# Base-current reversal voltage before and after gain ageing

## Problem

A model SiGe npn transistor is held at fixed $V_{BE}$ in forward active operation.

- Gain before stress, at $V_{CB}=0$: $\beta_0 =$ 300
- Collector-base breakdown voltage: $BV_{CBO} =$ 6 V
- Electron current entering the collector-base junction: $I_T =$ 1.2 mA
- Extra base current after hot-carrier stress, at the same $V_{BE}$: $\Delta I_B =$ 8 µA
- Multiplication exponent, assumed: $n =$ 4

Find:

1. the gain $\beta_1$ after stress;
2. the voltage $V_{CB}=V_R$ at which the base current reverses, before and after stress;
3. the base current at $V_{CB} =$ 1.6 V, before and after stress.

**Conventions.** $I_B$ and $I_C$ are positive into the device. $V_{CB}>0$ is reverse bias. $\beta=I_T/I_F$, where $I_F$ is the base current without multiplication.

**Premises.**

- $I_T$ and $I_F$ do not depend on $V_{CB}$.
- Junction leakage, series resistance and self-heating are left out.
- Stress changes $I_F$ but leaves $I_T$, $BV_{CBO}$ and $n$ unchanged.
- For $0\le V_{CB}<BV_{CBO}$,

$$M=\frac{1}{1-(V_{CB}/BV_{CBO})^n}.$$

## Solution

**Derivation.** Each electron entering the junction creates $M-1$ electron-hole pairs on average. The electrons go to the collector, so $I_C=MI_T$. The holes leave through the base contact, so

$$I_B=I_F-(M-1)I_T=I_T\left[\frac1\beta-(M-1)\right].$$

$M$ rises with $V_{CB}$, so $I_B$ falls and changes sign once, from positive to negative. At the crossing

$$M=1+\frac1\beta=\frac{1+\beta}{\beta}.$$

Insert $M$ and invert:

$$1-\left(\frac{V_R}{BV_{CBO}}\right)^n=\frac{\beta}{1+\beta}
\quad\Rightarrow\quad
\left(\frac{V_R}{BV_{CBO}}\right)^n=\frac{1}{1+\beta},$$

$$\boxed{V_R=\frac{BV_{CBO}}{(1+\beta)^{1/n}}}$$

With $BV_{CBO}$ and $n$ unchanged, the ratio is

$$\boxed{\frac{V_{R1}}{V_{R0}}=\left(\frac{1+\beta_0}{1+\beta_1}\right)^{1/n}}$$

For $\beta_1<\beta_0$ the ratio exceeds 1: a larger $I_F$ needs a larger hole current to cancel it.

**1. Aged gain.** Before stress, $I_{F0}=I_T/\beta_0 =$ 4 µA. After stress, $I_{F1}=I_{F0}+\Delta I_B =$ 12 µA. Hence

$$\beta_1=\frac{I_T}{I_{F1}},$$

which gives $\beta_1 =$ 100.

**2. Reversal voltages.**

- Before: $V_{R0}$ = (6 V)/(1 + 300)$^{1/n}$ = 1.44 V
- After: $V_{R1}$ = (6 V)/(1 + 100)$^{1/n}$ = 1.89 V

The shift is $V_{R1}-V_{R0} =$ 0.452 V, and the ratio is 1.31. These values rest on the assumed $n$.

**3. Base current at fixed bias.** At $V_{CB} =$ 1.6 V, $M =$ 1.0051. The hole current is $(M-1)I_T =$ 6.10 µA in both states.

| State | $I_F$ (µA) | $I_B=I_F-(M-1)I_T$ (µA) |
|---|---|---|
| Before stress | 4 | −2.10 |
| After stress | 12 | 5.90 |

This bias lies between $V_{R0}$ and $V_{R1}$. The base current is therefore negative before stress and positive after it.

The base current before stress is compared with that after stress as $V_{CB}$ varies, with $I_T =$ 1.2 mA, $BV_{CBO} =$ 6 V and $n =$ 4 held fixed. Stress raises the whole curve by $\Delta I_B$, which moves its zero crossing from 1.44 V to 1.89 V. At the marked bias the two curves lie on opposite sides of zero.

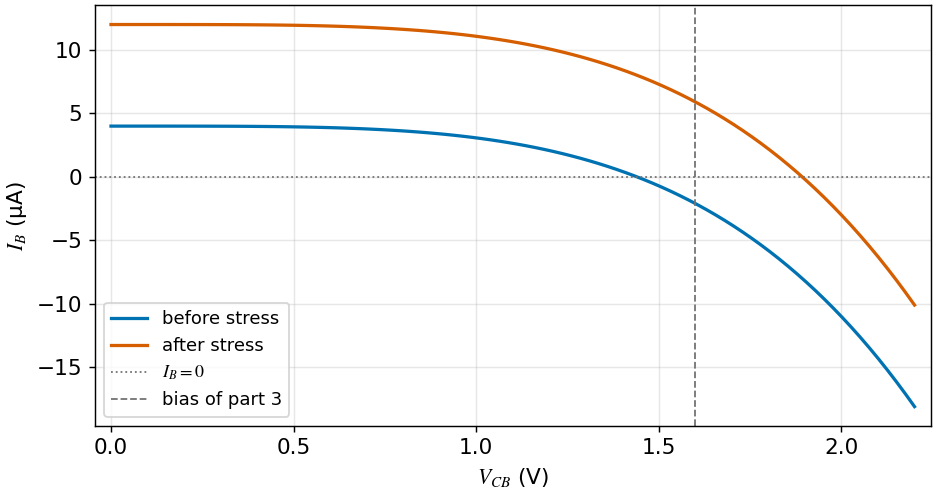

